\section{Closed forms, recurrence and large-$T$ behaviour of Ten-no's function}

\subsection{Definition and conventions}

For real $T>0$, real $U>0$ and any integer $m$, Ten-no's function is defined here as
\begin{equation}
G_m(T,U)=\int_0^1 t^{2m}\exp\left[-Tt^2+U\left(1-\frac{1}{t^2}\right)\right]dt .
\label{eq:def}
\end{equation}
The factor $e^{-U/t^2}$ vanishes faster than any power of $t$ as $t\to0$, so the integral converges for negative $m$ as well. All square roots are positive. The scaled complementary error function is
\begin{equation}
\mathrm{erfcx}(x)=e^{x^2}\,\mathrm{erfc}(x),\qquad
\mathrm{erfc}(x)=\frac{2}{\sqrt{\pi}}\int_x^\infty e^{-v^2}dv ,
\label{eq:erfcx}
\end{equation}
and two combinations of the arguments recur throughout:
\begin{equation}
k=\sqrt{U}-\sqrt{T},\qquad l=\sqrt{U}+\sqrt{T}.
\label{eq:kl}
\end{equation}
Their squares are $k^2=T+U-2\sqrt{UT}$ and $l^2=T+U+2\sqrt{UT}$.

\subsection{Closed forms for $m=0$ and $m=-1$}

The two lowest functions are obtained together from the sums
\begin{equation}
S_\pm=\sqrt{T}\,G_0\pm\sqrt{U}\,G_{-1}
=\int_0^1\left(\sqrt{T}\pm\frac{\sqrt{U}}{t^2}\right)
e^{-Tt^2+U-U/t^2}\,dt .
\label{eq:spm}
\end{equation}
In each of them the bracket is the derivative of a simple function of $t$.

For $S_+$ set $v=\sqrt{T}\,t-\sqrt{U}/t$. Then
\begin{equation}
dv=\left(\sqrt{T}+\frac{\sqrt{U}}{t^2}\right)dt,\qquad
Tt^2+\frac{U}{t^2}=v^2+2\sqrt{UT}.
\label{eq:v}
\end{equation}
As $t$ runs from 0 to 1, $v$ runs from $-\infty$ to $\sqrt{T}-\sqrt{U}=-k$. Since $e^{-v^2}$ is even, the integral up to $-k$ equals the integral from $k$ to $\infty$, and
\begin{equation}
S_+=e^{U-2\sqrt{UT}}\int_{-\infty}^{-k}e^{-v^2}dv
=\frac{\sqrt{\pi}}{2}\,e^{U-2\sqrt{UT}}\,\mathrm{erfc}(k)
=\frac{\sqrt{\pi}}{2}\,e^{-T}\,\mathrm{erfcx}(k).
\label{eq:splus}
\end{equation}
The last step uses $U-2\sqrt{UT}=k^2-T$.

For $S_-$ set $w=\sqrt{T}\,t+\sqrt{U}/t$, so that
\begin{equation}
dw=\left(\sqrt{T}-\frac{\sqrt{U}}{t^2}\right)dt,\qquad
Tt^2+\frac{U}{t^2}=w^2-2\sqrt{UT}.
\label{eq:w}
\end{equation}
Here $w$ starts at $+\infty$ for $t\to0$ and ends at $l$ for $t=1$. It need not be monotonic in between. This does not matter, because the integrand is the $t$-derivative of $-(\sqrt{\pi}/2)\,e^{U+2\sqrt{UT}}\,\mathrm{erfc}(w(t))$, and the fundamental theorem of calculus needs the end points of this function alone. With $U+2\sqrt{UT}=l^2-T$,
\begin{equation}
S_-=-\frac{\sqrt{\pi}}{2}\,e^{U+2\sqrt{UT}}\,\mathrm{erfc}(l)
=-\frac{\sqrt{\pi}}{2}\,e^{-T}\,\mathrm{erfcx}(l).
\label{eq:sminus}
\end{equation}

From $G_0=(S_++S_-)/(2\sqrt{T})$ and $G_{-1}=(S_+-S_-)/(2\sqrt{U})$ follow the closed forms
\begin{equation}
G_0(T,U)=\frac{e^{-T}}{4}\sqrt{\frac{\pi}{T}}
\left[\mathrm{erfcx}(k)-\mathrm{erfcx}(l)\right],
\label{eq:g0}
\end{equation}
\begin{equation}
G_{-1}(T,U)=\frac{e^{-T}}{4}\sqrt{\frac{\pi}{U}}
\left[\mathrm{erfcx}(k)+\mathrm{erfcx}(l)\right].
\label{eq:gm1}
\end{equation}

The limit $U\to0$ checks the sign between the two terms of Eq.~(\ref{eq:g0}). There $k\to-\sqrt{T}$ and $l\to\sqrt{T}$, and $\mathrm{erfc}(-x)-\mathrm{erfc}(x)=2\,\mathrm{erf}(x)$ gives
\begin{equation}
\lim_{U\to0}G_0(T,U)=\frac12\sqrt{\frac{\pi}{T}}\,\mathrm{erf}(\sqrt{T})
=\int_0^1e^{-Tt^2}dt ,
\label{eq:boys}
\end{equation}
which is the Boys function $F_0(T)$. The definition gives the same limit by dominated convergence, since $U(1-1/t^2)\le0$ on the interval and the integrand is bounded by $e^{-Tt^2}$.

\subsection{Three-term recurrence}

Differentiation of a power times the exponential in Eq.~(\ref{eq:def}) gives
\begin{equation}
\frac{d}{dt}\left[t^{2m+1}e^{-Tt^2+U-U/t^2}\right]
=\left[(2m+1)t^{2m}-2Tt^{2m+2}+2Ut^{2m-2}\right]e^{-Tt^2+U-U/t^2}.
\label{eq:total}
\end{equation}
Integrate from 0 to 1. The boundary term vanishes at $t=0$ because $U>0$, and it equals $e^{-T}$ at $t=1$. Therefore $e^{-T}=(2m+1)G_m-2TG_{m+1}+2UG_{m-1}$, or
\begin{equation}
(2m+1)\,G_m=2T\,G_{m+1}-2U\,G_{m-1}+e^{-T}
\label{eq:rec}
\end{equation}
for every integer $m$. Solved for the highest index, it generates all $G_m$ with $m\ge1$ from Eqs.~(\ref{eq:g0}) and (\ref{eq:gm1}). The first step, $m=0$, reads
\begin{equation}
G_1=\frac{G_0+2U\,G_{-1}-e^{-T}}{2T}.
\label{eq:g1}
\end{equation}

\subsection{Large $T$}

Extend the integration range to infinity and subtract the added part:
\begin{equation}
G_m=A_m-D_m,\qquad
A_m=\int_0^\infty t^{2m}e^{-Tt^2+U-U/t^2}dt,\qquad
D_m=\int_1^\infty t^{2m}e^{-Tt^2+U-U/t^2}dt .
\label{eq:split}
\end{equation}
Since $D_m>0$, $A_m$ is an upper bound to $G_m$.

\paragraph{The leading term.} The substitutions of Eqs.~(\ref{eq:v}) and (\ref{eq:w}) apply with the upper limit $t\to\infty$. Now $v$ runs from $-\infty$ to $\infty$, while $w$ starts and ends at $+\infty$. Hence
\begin{equation}
\sqrt{T}A_0+\sqrt{U}A_{-1}=\sqrt{\pi}\,e^{U-2\sqrt{UT}},\qquad
\sqrt{T}A_0-\sqrt{U}A_{-1}=0 ,
\label{eq:asum}
\end{equation}
and the solution is
\begin{equation}
A_0=\frac12\sqrt{\frac{\pi}{T}}\,e^{U-2\sqrt{UT}},\qquad
A_{-1}=\frac12\sqrt{\frac{\pi}{U}}\,e^{U-2\sqrt{UT}}.
\label{eq:a0}
\end{equation}

\paragraph{The remainder.} For $t\ge1$ and $m\ge0$ three elementary inequalities hold: $1-1/t^2\le t^2-1$, $t^{2m}\le e^{m(t^2-1)}$ and $t^2-1\ge2(t-1)$. The second one is $\ln x\le x-1$ with $x=t^2$. For $T>U+m$ they give
\begin{equation}
D_m\le e^{-T}\int_1^\infty e^{-2(T-U-m)(t-1)}dt=\frac{e^{-T}}{2(T-U-m)} .
\label{eq:dbound}
\end{equation}
Divide the case $m=0$ by $A_0$, and use $T-U=|k|\,l$ and $\sqrt{T}\le l$:
\begin{equation}
\frac{D_0}{A_0}\le\sqrt{\frac{T}{\pi}}\,\frac{e^{-k^2}}{T-U}
\le\frac{e^{-k^2}}{\sqrt{\pi}\,|k|}\qquad(T>U).
\label{eq:rel}
\end{equation}
The same bound holds for $D_{-1}/A_{-1}$, because $D_{-1}\le D_0$ and $A_{-1}>A_0$ when $T>U$. Consequently
\begin{equation}
G_0(T,U)\sim\frac12\sqrt{\frac{\pi}{T}}\,e^{U-2\sqrt{UT}}
\qquad\mbox{as}\quad\sqrt{T}-\sqrt{U}\to\infty .
\label{eq:asym}
\end{equation}
The condition covers $T\to\infty$ at fixed $U$. A large ratio $T/U$ does not suffice: for $U=T^2$ and $T\to0$ the ratio diverges and so does $A_0$, whereas $G_0\le1$ because its integrand does not exceed 1.

\paragraph{Higher indices.} Integration of Eq.~(\ref{eq:total}) from 0 to $\infty$ has no boundary term, so that
\begin{equation}
A_{m+1}=\frac{U}{T}A_{m-1}+\frac{2m+1}{2T}A_m .
\label{eq:arec}
\end{equation}
In terms of the ratios $g_m=(T/U)^{m/2}A_m/A_0$ this becomes
\begin{equation}
g_{m+1}=g_{m-1}+\frac{2m+1}{2\sqrt{UT}}\,g_m,\qquad g_{-1}=g_0=1 .
\label{eq:grec}
\end{equation}
By induction, $g_m\ge1$ for all $m\ge-1$, and $g_m\to1$ as $T\to\infty$ at fixed $U$. The first member is
\begin{equation}
A_1=\frac{1+2\sqrt{UT}}{2T}\,A_0 .
\label{eq:a1}
\end{equation}
The inequality $A_m\ge(U/T)^{m/2}A_0$ and Eq.~(\ref{eq:dbound}) yield, for $m\ge0$ and $T>U+m$,
\begin{equation}
\frac{D_m}{A_m}\le\left(\frac{T}{U}\right)^{m/2}\sqrt{\frac{T}{\pi}}\,
\frac{e^{-k^2}}{T-U-m}.
\label{eq:relm}
\end{equation}
At fixed $U$ and $m$ the exponential outweighs the powers of $T$, and therefore $G_m\sim(U/T)^{m/2}A_0$ as $T\to\infty$.

\subsection{Two-electron integrals}

Consider two normalised $s$-type Gaussian distributions with exponents $p$ and $q$, centred at $\mathbf{P}$ and $\mathbf{Q}$ a distance $R>0$ apart:
\begin{equation}
\rho_P(\mathbf{r})=\left(\frac{p}{\pi}\right)^{3/2}e^{-p|\mathbf{r}-\mathbf{P}|^2},\qquad
\rho_Q(\mathbf{r})=\left(\frac{q}{\pi}\right)^{3/2}e^{-q|\mathbf{r}-\mathbf{Q}|^2}.
\label{eq:rho}
\end{equation}
For $\zeta>0$ and $r_{12}=|\mathbf{r}_1-\mathbf{r}_2|$, the integrals over the Yukawa kernel and over the Slater correlation factor are
\begin{equation}
J_Y=\int\!\!\int\rho_P(\mathbf{r}_1)\frac{e^{-\zeta r_{12}}}{r_{12}}\rho_Q(\mathbf{r}_2)\,d^3r_1d^3r_2,\qquad
J_S=\int\!\!\int\rho_P(\mathbf{r}_1)e^{-\zeta r_{12}}\rho_Q(\mathbf{r}_2)\,d^3r_1d^3r_2 .
\label{eq:jdef}
\end{equation}

First, put $\mathbf{r}_1=\mathbf{r}_2+\mathbf{r}$ and complete the square in $\mathbf{r}_2$. With $\alpha=pq/(p+q)$ and $\mathbf{c}=[p(\mathbf{P}-\mathbf{r})+q\mathbf{Q}]/(p+q)$,
\begin{equation}
p|\mathbf{r}_2+\mathbf{r}-\mathbf{P}|^2+q|\mathbf{r}_2-\mathbf{Q}|^2
=(p+q)|\mathbf{r}_2-\mathbf{c}|^2+\alpha|\mathbf{r}-\mathbf{P}+\mathbf{Q}|^2 .
\label{eq:square}
\end{equation}
The integral over $\mathbf{r}_2$ contributes $[\pi/(p+q)]^{3/2}$. What remains is an average of the kernel over $\mathbf{r}$ with the weight $(\alpha/\pi)^{3/2}e^{-\alpha|\mathbf{r}-\mathbf{R}|^2}$, where $\mathbf{R}=\mathbf{P}-\mathbf{Q}$.

Second, the formula for $A_0$ with $T=r^2$ and $U=\zeta^2/4$, divided by $e^U$, represents the Yukawa kernel as
\begin{equation}
\frac{e^{-\zeta r}}{r}=\frac{2}{\sqrt{\pi}}\int_0^\infty
\exp\left(-r^2s^2-\frac{\zeta^2}{4s^2}\right)ds .
\label{eq:yuk}
\end{equation}
All integrands are positive, so the order of integration may be exchanged. The integral over $\mathbf{r}$ is Gaussian:
\begin{equation}
\left(\frac{\alpha}{\pi}\right)^{3/2}\int e^{-\alpha|\mathbf{r}-\mathbf{R}|^2-s^2r^2}d^3r
=\left(\frac{\alpha}{\alpha+s^2}\right)^{3/2}
\exp\left(-\frac{\alpha s^2R^2}{\alpha+s^2}\right).
\label{eq:gauss}
\end{equation}

Third, substitute $t^2=s^2/(\alpha+s^2)$. Then $\alpha/(\alpha+s^2)=1-t^2$, $ds=\sqrt{\alpha}\,(1-t^2)^{-3/2}dt$ and $1/s^2=(1/t^2-1)/\alpha$. The powers of $1-t^2$ cancel, and
\begin{equation}
J_Y=2\sqrt{\frac{\alpha}{\pi}}\,G_0(T,U),\qquad
T=\alpha R^2,\qquad U=\frac{\zeta^2}{4\alpha}.
\label{eq:jy}
\end{equation}

The Slater integral is $J_S=-\partial J_Y/\partial\zeta$. Differentiation under the integral is allowed, since the $\zeta$-derivative of the kernel is bounded by 1 in magnitude and the distributions are normalised. Equation~(\ref{eq:def}) gives $\partial G_0/\partial U=G_0-G_{-1}$, and $\partial U/\partial\zeta=\zeta/(2\alpha)$, so
\begin{equation}
J_S=\frac{\zeta}{\sqrt{\pi\alpha}}\left[G_{-1}(T,U)-G_0(T,U)\right].
\label{eq:js}
\end{equation}

Since $2\sqrt{UT}=\zeta R$ and $\sqrt{U/T}=\zeta/(2\alpha R)$, replacing $G_m$ by $A_m$ gives the large-$T$ forms
\begin{equation}
J_Y\simeq e^{U}\,\frac{e^{-\zeta R}}{R},\qquad
J_S\simeq e^{U}e^{-\zeta R}\left(1-\frac{\zeta}{2\alpha R}\right).
\label{eq:jlarge}
\end{equation}
The Yukawa integral thus tends to the kernel between point charges multiplied by $e^U$. This factor depends on the widths of the distributions and not on their distance.

\subsection{Numerical illustration: two oxygen sites in a model gate oxide}

The model consists of one distribution $\rho_P$ and one distribution $\rho_Q$ on two oxygen sites of a gate oxide. All its parameters are assumed: the distance $R=$ 2.6 \AA, the exponents $p=$ 4 \AA$^{-2}$ and $q=$ 3 \AA$^{-2}$, and the Slater exponent $\zeta=$ 1 \AA$^{-1}$. The results belong to this model.

The reduced exponent is $\alpha=$ 1.71 \AA$^{-2}$. It gives $T=$ 11.6, $U=$ 0.146 and $|k|=\sqrt{T}-\sqrt{U}=$ 3.02. The table lists $G_{-1}$ and $G_0$ from the closed forms, $G_1$ from Eq.~(\ref{eq:g1}), the leading terms $A_m$, and the relative remainder $D_m/A_m$ in parts per million (ppm).

\begin{center}
\begin{tabular}{rrrr}
\hline
$m$ & $10^2\,G_m$ & $10^2\,A_m$ & $D_m/A_m$ (ppm)\\
\hline
$-1$ & 19.9427 & 19.9428 & 1.81\\
$0$ & 2.23713 & 2.23717 & 17.4\\
$1$ & 0.347447 & 0.347489 & 121\\
\hline
\end{tabular}
\end{center}

For $m=0$ the last member of Eq.~(\ref{eq:rel}) bounds the relative remainder by 20.1 ppm, and for $m=1$ Eq.~(\ref{eq:relm}) bounds it by 177 ppm. Both tabulated remainders lie below their bounds.

The two-electron integrals follow from Eqs.~(\ref{eq:jy}) and (\ref{eq:js}) as $J_Y=$ 0.0331 \AA$^{-1}$ and $J_S=$ 0.0763. The point-charge kernel at the same distance is $e^{-\zeta R}/R=$ 0.0286 \AA$^{-1}$. The ratio of $J_Y$ to it is 1.157, which agrees with $e^U=$ 1.157 within the relative remainder $D_0/A_0$.

The plot below shows the ratio of $J_Y$ to the point-charge kernel $e^{-\zeta R}/R$ as a function of the distance $R$, with $p=$ 4 \AA$^{-2}$, $q=$ 3 \AA$^{-2}$ and $\zeta=$ 1 \AA$^{-1}$ held fixed. At short distances the ratio lies below 1, because the spread of the distributions removes the singularity of the kernel. With increasing $R$ it rises through 1 and levels off at $e^U$, the constant factor of the large-$T$ form.

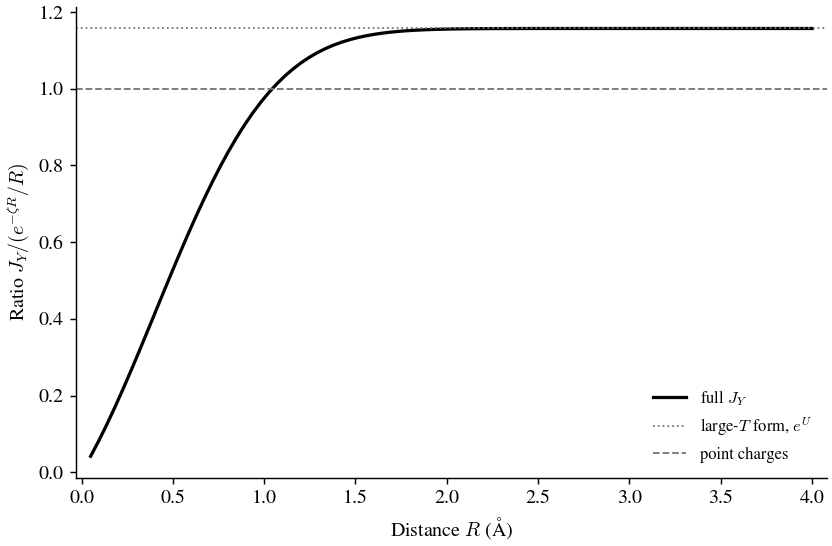

